Threshold drift of a SiC MOSFET under changing temperature

Problem

A model SiC MOSFET is held at a fixed positive gate bias, and its threshold voltage rises by an amount D from the fresh value. At constant absolute temperature T, a fresh device follows, for all t ≥ 0,

D = A(T) (t/t₀)^p,   (1)

A(T) = A_H exp[−(E_a/k_B)(1/T − 1/T_H)].   (2)

Here t₀ = 1 s is a reference time, so that A is a voltage, and k_B is the Boltzmann constant. The subscripts L and H denote 80 °C (T_L = 353.15 K) and 150 °C (T_H = 423.15 K). Take the assumed values p = 0.2, the same at both temperatures, A_H = 5 mV and E_a = 0.1 eV. All numerical results belong to this model.

Assume that the ageing rate dD/dt is determined by the present shift and the present stress, with no other memory of the past. Temperature changes are instantaneous and leave D continuous.

(a) Derive the shift after a sequence of phases with amplitudes A_i and durations t_i.

(b) A mission consists of t_L = 1.9 × 10⁸ s at 80 °C and t_H = 1.0 × 10⁷ s at 150 °C. Find the final shift, following the device through both orders of the phases.

(c) The device instead runs in repeated cycles of period t_c = 2.0 × 10⁴ s, with the same fraction of time at each temperature. When does it reach the limit D_max = 180 mV?

(d) Repeat (b) with an assumed exponent p′ = 0.25 at 80 °C, choosing the amplitude there so that the shift of a fresh device after t_L is unchanged.

Solution

(a) Differentiating (1) at constant stress and eliminating the time through t/t₀ = (D/A)^(1/p) gives

dD/dt = (pA/t₀)(t/t₀)^(p−1) = (pA/t₀)(A/D)^(1/p−1).   (3)

The curve (1) passes through every positive D, so it fixes the rate at every positive shift. By the premise on the rate, (3) then holds however that shift was reached. Multiplying by (1/p)D^(1/p−1) gives

d(D^(1/p))/dt = A^(1/p)/t₀.   (4)

The right side is constant within a phase. Integration over phase i, from the shift D_(i−1) to the shift D_i, yields

D_i^(1/p) = D_(i−1)^(1/p) + d_i^(1/p),   d_i = A_i (t_i/t₀)^p,   (5)

where d_i is the shift that this phase would produce in a fresh device. Because D is continuous and p is common to all phases, the equations (5) can be added, and the intermediate shifts cancel. With D₀ = 0,

D = [Σ_i A_i^(1/p) t_i/t₀]^p.   (6)

Permuting the phases leaves the sum unchanged, so the final shift is independent of their order.

(b) Equation (2) gives A_L = 2.903 mV. By (4), time at T_H advances D^(1/p) faster than time at T_L by the acceleration factor

a = (A_H/A_L)^(1/p) = exp[(E_a/(p k_B))(1/T_L − 1/T_H)] = 15.15.   (7)

The activation energy of the time scale is therefore E_a/p = 0.50 eV, while that of the shift at fixed time is E_a.

Cool phase first. The shift reaches d_L = 131.4 mV. A fresh device at T_H would reach this value after t_L/a = 1.254 × 10⁷ s, so the hot phase continues along the hot curve from that time. It ends at the equivalent time

t_eq = t_L/a + t_H = 2.254 × 10⁷ s,

and the final shift is

D = A_H (t_eq/t₀)^p = 5 mV × (2.254 × 10⁷)^p = 147.8 mV.

Hot phase first. The shift reaches d_H = 125.6 mV, which corresponds to a t_H = 1.515 × 10⁸ s on the cool curve. The cool phase ends at a t_H + t_L = 3.415 × 10⁸ s, and

D = A_L [(a t_H + t_L)/t₀]^p = 147.8 mV.

The two orders agree, as (6) requires. A constant stress at 150 °C lasting t_eq reproduces the shift of the whole mission. The hot phase occupies the fraction w = t_H/(t_L + t_H) = 5.0 % of the time but supplies t_H/t_eq = 44.4 % of the sum in (6).

Adding the fresh shifts would give d_L + d_H = 257.0 mV, which is too large. That sum restarts the second phase at D = 0, whereas for p < 1 the rate (3) falls as the accumulated shift grows.

(c) By (1), the lifetime at constant stress is τ_i = t₀(D_max/A_i)^(1/p), so

τ_H = 6.05 × 10⁷ s,   τ_L = a τ_H = 9.16 × 10⁸ s.

Dividing (6) by D_max and raising to the power 1/p gives

(D/D_max)^(1/p) = Σ_i t_i/τ_i.   (8)

The limit is reached when this sum equals 1. After a whole number of cycles, at time t, the sum is t[w/τ_H + (1 − w)/τ_L]. Setting this expression equal to 1 gives

t_f = [w/τ_H + (1 − w)/τ_L]⁻¹ = 5.36 × 10⁸ s,   (9)

or 17.0 years. The sum (8) and the linear expression both increase with time and coincide at the end of every cycle, so they reach 1 within the same cycle. The true crossing time thus differs from t_f by less than t_c.

(d) Equation (5) still holds within each phase, with that phase's exponent. The first phase takes a fresh device to d_L or d_H, and the second combines the two values using its own exponent:

cool, then hot:   D = [d_L^(1/p) + d_H^(1/p)]^p = 147.8 mV,

hot, then cool:   D = [d_H^(1/p′) + d_L^(1/p′)]^p′ = 152.9 mV.

The results differ by 5.2 mV, although the rate is still determined by the present shift and stress. That premise by itself therefore does not make the order irrelevant: the order independence of (6) also rests on the common exponent.

The plot below follows the shift through the mission in both orders, once with the common exponent p = 0.2 and once with p′ = 0.25 at 80 °C. With the common exponent, the two orders take very different paths but end at the same 147.8 mV. With p′, the cool-first path still ends there, whereas the hot-first path climbs faster during its cool phase and reaches 152.9 mV.

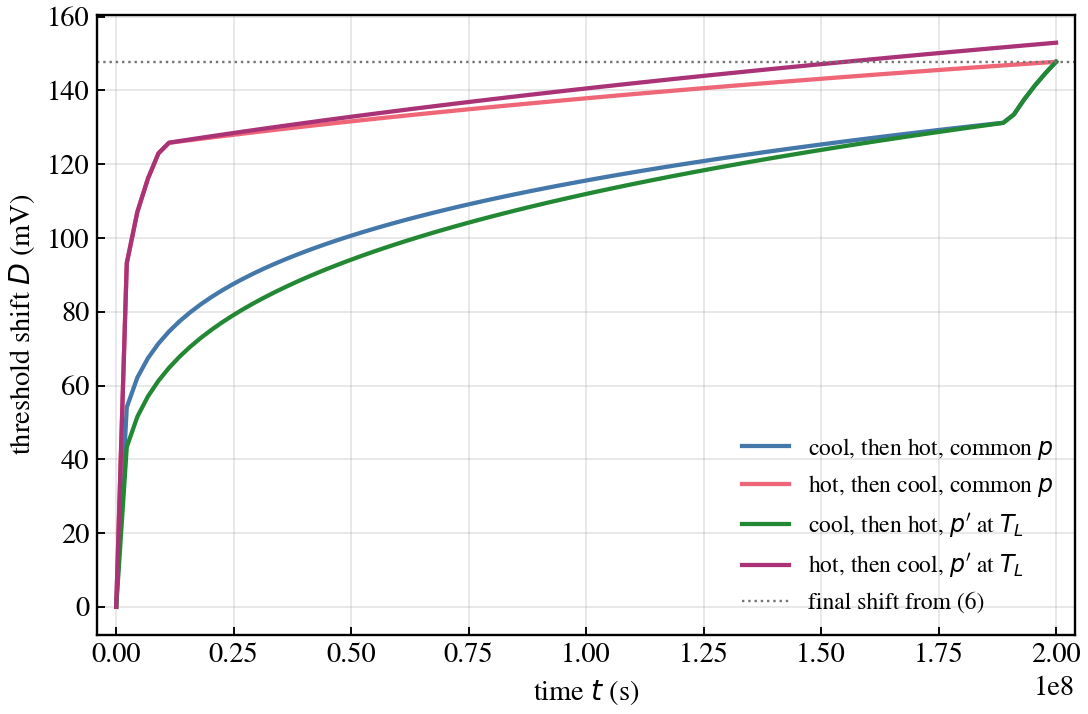

